# Wafer curvature from the lattice misfit of a diffused dose

Substitutional dopant atoms change the lattice spacing of the layer that holds them. The undoped remainder of the wafer resists, and a free wafer bends unless the mean depth of the dose lies at the midplane. This page derives the curvature for an arbitrary depth profile. The result contains two properties of that profile: the substitutional dose $Q$ and its mean depth $x_m$.

## Result

For a wafer of thickness $h$,

$$\kappa=\frac{6\beta Q}{h^2}\left(1-\frac{2x_m}{h}\right),\qquad |\kappa|=\frac{6|\beta| Q}{h^2}\left|1-\frac{2x_m}{h}\right| .$$

Here $\beta$ is the linear misfit strain per unit substitutional concentration, and $x_m$ is measured from the front face. Positive $\kappa$ means that the front face is convex.

## Premises and conventions

**Geometry.** The depth $x$ runs from $0$ at the front face to $h$ at the back face. The height above the midplane is $z=h/2-x$, so $z$ is positive towards the front face. The lateral coordinates are $y_1$ and $y_2$. The wafer is a (001) plate of a cubic crystal, with $y_1$ and $y_2$ along the cube edges.

**Doping.** The substitutional concentration $C(x)$ depends on depth alone. Its dose and mean depth are

$$Q=\int_0^h C\,dx,\qquad x_m=\frac1Q\int_0^h x\,C\,dx .$$

**Misfit.** A thin slice cut free from the wafer would have the linear strain $\varepsilon_0(x)=\beta C(x)$ in every direction, relative to undoped crystal at the same temperature. The coefficient $\beta$ is constant. It is positive for lattice expansion and negative for lattice contraction. Clustered atoms are taken to add no misfit strain.

**Elasticity.** The response is linear, and the stiffness is positive definite and the same at every depth. No plastic flow occurs. Slopes are small, and the deflection is small compared with $h$, so linear strain–displacement relations apply.

**Freedom.** No external force acts on the wafer. We consider the interior region, many thicknesses from the edge. By Saint-Venant's principle, the free edge enters there through the condition that the in-plane force and bending moment per unit length vanish.

## Step 1: the in-plane strain is linear in depth

Misfit and stiffness do not vary laterally, so we look for a strain field that depends on $z$ alone. Strains that derive from a continuous displacement obey the compatibility equations, one of which is

$$\frac{\partial^2\varepsilon_{11}}{\partial z^2}+\frac{\partial^2\varepsilon_{zz}}{\partial y_1^2}=2\,\frac{\partial^2\varepsilon_{1z}}{\partial y_1\,\partial z}.$$

The lateral derivatives vanish, which leaves $\varepsilon_{11}''=0$. The corresponding equations for the other in-plane components give $\varepsilon_{22}''=0$ and $\varepsilon_{12}''=0$. Each component is therefore a constant plus a term proportional to $z$. That makes six constants in all.

Six conditions fix them: three force resultants and three moment resultants vanish. The solution is unique. To see this, take the difference of two solutions. It has no misfit, its strain has the form $\varepsilon_{ij}=A_{ij}+K_{ij}z$, and its resultants are zero. Then

$$\int\sigma_{ij}\varepsilon_{ij}\,dz=A_{ij}\int\sigma_{ij}\,dz+K_{ij}\int\sigma_{ij}z\,dz=0,$$

with a sum over the in-plane indices. The out-of-plane stresses vanish, as Steps 2 and 3 show, so the left side is twice the elastic energy per unit area. A positive definite stiffness then forces the difference strain to be zero.

It is therefore enough to find one solution. We try the equibiaxial form

$$\varepsilon_{11}=\varepsilon_{22}=\varepsilon(z)=\varepsilon_m+\kappa z,\qquad \varepsilon_{12}=0 .$$

The constant $\varepsilon_m$ is the strain of the midplane.

## Step 2: the coefficient of $z$ is the curvature

The in-plane strains follow from the displacements

$$u_1=(\varepsilon_m+\kappa z)\,y_1,\qquad u_2=(\varepsilon_m+\kappa z)\,y_2 .$$

The shear stresses $\sigma_{1z}$ and $\sigma_{2z}$ do not depend on $z$, by force balance for a laterally uniform stress field. They vanish at the free faces, hence everywhere. In this crystal orientation the shear strains $\varepsilon_{1z}$ and $\varepsilon_{2z}$ vanish with them. For the displacement $w$ along $+z$ this means

$$\frac{\partial u_1}{\partial z}+\frac{\partial w}{\partial y_1}=0
\quad\Rightarrow\quad \frac{\partial w}{\partial y_1}=-\kappa y_1,$$

and likewise for $y_2$. Integration gives

$$w=-\frac{\kappa}{2}\left(y_1^2+y_2^2\right)+f(z).$$

The function $f(z)$ describes the change of thickness and does not bend the wafer. For small slopes, the first term is a cap of curvature magnitude $|\kappa|$ in every lateral direction. If $\kappa>0$, the centre stands higher towards the front than its surroundings, so the front face is convex.

## Step 3: the stress follows from one modulus

Stress comes from the elastic strain, which is total strain minus misfit strain. Its in-plane part is

$$e(z)=\varepsilon_m+\kappa z-\beta C .$$

Let $e_z$ be the elastic strain along the normal. Force balance makes $\sigma_{zz}$ independent of $z$, and the free faces make it zero:

$$\sigma_{zz}=C_{11}e_z+2C_{12}e=0\quad\Rightarrow\quad e_z=-\frac{2C_{12}}{C_{11}}\,e .$$

The two in-plane normal stresses are equal:

$$\sigma=(C_{11}+C_{12})\,e+C_{12}e_z=M e,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .$$

The in-plane shear stress is $\sigma_{12}=2C_{44}\varepsilon_{12}=0$. Its force and moment resultants therefore vanish. The two normal directions share the same stress, so two conditions remain for the two unknowns $\varepsilon_m$ and $\kappa$.

## Step 4: force balance gives the mean strain

The force per unit length must vanish:

$$\int_{-h/2}^{h/2}\sigma\,dz=M\int_{-h/2}^{h/2}(\varepsilon_m+\kappa z-\beta C)\,dz=0 .$$

The constant $M$ divides out. The term in $\kappa z$ is odd about the midplane and integrates to zero. The change of variable $z=h/2-x$ turns the integral of $C$ into $Q$. Hence

$$\varepsilon_m h=\beta Q,\qquad \varepsilon_m=\frac{\beta Q}{h}.$$

## Step 5: moment balance gives the curvature

The bending moment per unit length must vanish too:

$$M\int_{-h/2}^{h/2}(\varepsilon_m+\kappa z-\beta C)\,z\,dz=0 .$$

Now the term in $\varepsilon_m$ is odd and drops out. With $\int_{-h/2}^{h/2}z^2\,dz=h^3/12$,

$$\frac{\kappa h^3}{12}=\beta\int_0^h C(x)\left(\frac h2-x\right)dx .$$

The definitions of $Q$ and $x_m$ evaluate the right side:

$$\int_0^h C\left(\frac h2-x\right)dx=\frac h2\,Q-x_mQ .$$

Multiplication by $12\beta/h^3$ yields

$$\boxed{\kappa=\frac{12\beta Q}{h^3}\left(\frac h2-x_m\right)=\frac{6\beta Q}{h^2}\left(1-\frac{2x_m}{h}\right)}$$

Both balance conditions are now satisfied, so the trial form of Step 1 is the solution. The modulus has cancelled because it is the same at every depth.

## Check by energy

The same constants minimise the elastic energy. Two equal in-plane stresses $Me$ act through strains $e$, and $\sigma_{zz}$ does no work. The energy per unit area is therefore

$$U(\varepsilon_m,\kappa)=M\int_{-h/2}^{h/2}(\varepsilon_m+\kappa z-\beta C)^2\,dz .$$

Its derivatives are

$$\frac{\partial U}{\partial\varepsilon_m}=2M\,(h\varepsilon_m-\beta Q),$$

$$\frac{\partial U}{\partial\kappa}=2M\left[\frac{h^3}{12}\kappa-\beta Q\left(\frac h2-x_m\right)\right].$$

Setting both to zero returns Steps 4 and 5. The second derivatives $2Mh$ and $Mh^3/6$ are positive and the mixed derivative is zero, so the stationary point is a minimum.

## What the result implies

**Sign.** For a layer with $x_m<h/2$, the bracket is positive. Lattice expansion then makes the doped front face convex, and lattice contraction makes it concave.

**Weight of each depth.** The result can also be written as

$$\kappa=\frac{6\beta}{h^2}\int_0^h C(x)\left(1-\frac{2x}{h}\right)dx .$$

An atom at the front face has weight $1$, one at the midplane has weight $0$, and one at the back face has weight $-1$. Two profiles with equal $Q$ and equal $x_m$ give the same curvature, whatever their shapes.

**Doping from both faces.** Let the front layer have dose $Q_1$ and mean depth $x_1$. Let the back layer have dose $Q_2$ and mean depth $x_2$ measured from the back face. Seen from the front, the second mean depth is $h-x_2$, so its bracket becomes $-(1-2x_2/h)$. The sum is

$$\kappa=\frac{6\beta}{h^2}\left[Q_1\left(1-\frac{2x_1}{h}\right)-Q_2\left(1-\frac{2x_2}{h}\right)\right].$$

Equal layers on both faces cancel, although each is under stress.

**Drive-in.** At fixed substitutional dose,

$$\frac{\partial\kappa}{\partial x_m}=-\frac{12\beta Q}{h^3}.$$

A deeper profile thus bends the wafer less, as long as $x_m<h/2$.

**Clustering.** If atoms in the front half leave substitutional sites for clusters, their positive weight drops out of the integral. The dose in the formula is therefore the substitutional dose and not the total dose.

**Stress.** The stress depends on the local concentration as well:

$$\sigma(x)=M\left[\frac{\beta Q}{h}+\kappa\left(\frac h2-x\right)-\beta C(x)\right].$$

At the front face, inserting $\kappa$ gives

$$\sigma(0)=M\beta\left[\frac{4Q}{h}\left(1-\frac{3x_m}{2h}\right)-C(0)\right].$$

## Numerical illustration: an antimony layer on silicon

Take a silicon wafer of thickness 300 µm with antimony diffused into the front face alone. The total antimony concentration is modelled as a linear fall from $C_0$ at the surface to zero at depth $d$. Substitutional antimony is capped at a solubility limit $C_s<C_0$, and the excess is clustered.

| Quantity | Value | Status |
|---|---|---|
| Misfit coefficient $\beta$ | 2.5 × 10⁻²⁴ cm³ | assumed |
| Total surface concentration $C_0$ | 10²⁰ cm⁻³ | assumed |
| Substitutional limit $C_s$ | 5 × 10¹⁹ cm⁻³ | assumed |
| Layer depth $d$ | 2 µm | assumed |
| Silicon $C_{11}$ | 165.64 GPa | compiled value, Oses 2018 |
| Silicon $C_{12}$ | 63.94 GPa | compiled value, Oses 2018 |

The compiled stiffness values have no stated temperature. They enter the stress but not the curvature. The positive $\beta$ represents lattice expansion in this model.

**Dose and mean depth.** The total concentration falls to $C_s$ at

$$x_s=d\left(1-\frac{C_s}{C_0}\right).$$

The substitutional profile is flat at $C_s$ down to $x_s$. It then falls linearly as $C_s(d-x)/(d-x_s)$ to zero at $d$. Integration over the two parts gives

$$Q=\frac{C_s}{2}(x_s+d),\qquad \int_0^h xC\,dx=\frac{C_s}{6}\left(x_s^2+x_sd+d^2\right),$$

and division gives

$$x_m=\frac{x_s^2+x_sd+d^2}{3(x_s+d)} .$$

With the values above, $x_s$ is 1 µm, $Q$ is 7.50 × 10¹⁵ cm⁻² and $x_m$ is 0.778 µm. The depth correction $2x_m/h$ is 0.00519.

**Curvature.** The boxed formula gives $\kappa$ = 0.0124 m⁻¹, or a radius of curvature of 80.4 m. The antimony-doped face is convex.

**Bow.** From Step 2, the height difference between the centre and a circle of radius $r$ is $|\kappa|r^2/2$. For $r$ = 40 mm, inside the interior region, it is 9.95 µm. This is less than a tenth of the wafer thickness, in line with the small-deflection premise.

**Effect of clustering.** The total dose is $C_0d/2$ = 1.00 × 10¹⁶ cm⁻², of which 25 % is clustered. Its triangular profile has mean depth $d/3$. Counting all of it as substitutional would give a curvature of 0.0166 m⁻¹, which is 1.33 times the value found above.

The curvature $\kappa$ is plotted against the total surface concentration $C_0$, with and without clustering, for $h$ = 300 µm, $d$ = 2 µm, $C_s$ = 5 × 10¹⁹ cm⁻³ and $\beta$ = 2.5 × 10⁻²⁴ cm³. Up to $C_s$ the two curves coincide. Above it, the curvature with clustering rises ever more slowly, while the curve for fully substitutional antimony continues as a straight line.

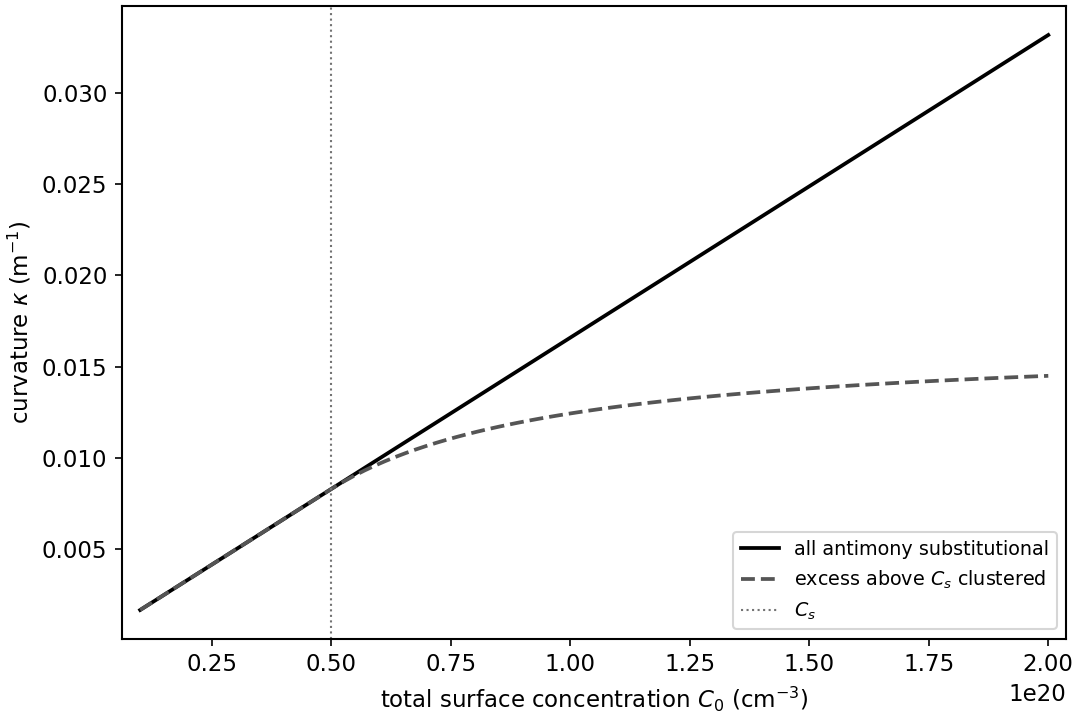

**Surface stress.** The compiled stiffnesses give $M$ = 180 GPa. The stress at the front face is then −22.1 MPa, where the negative sign denotes compression. These curvatures and stresses belong to the model with its assumed antimony parameters.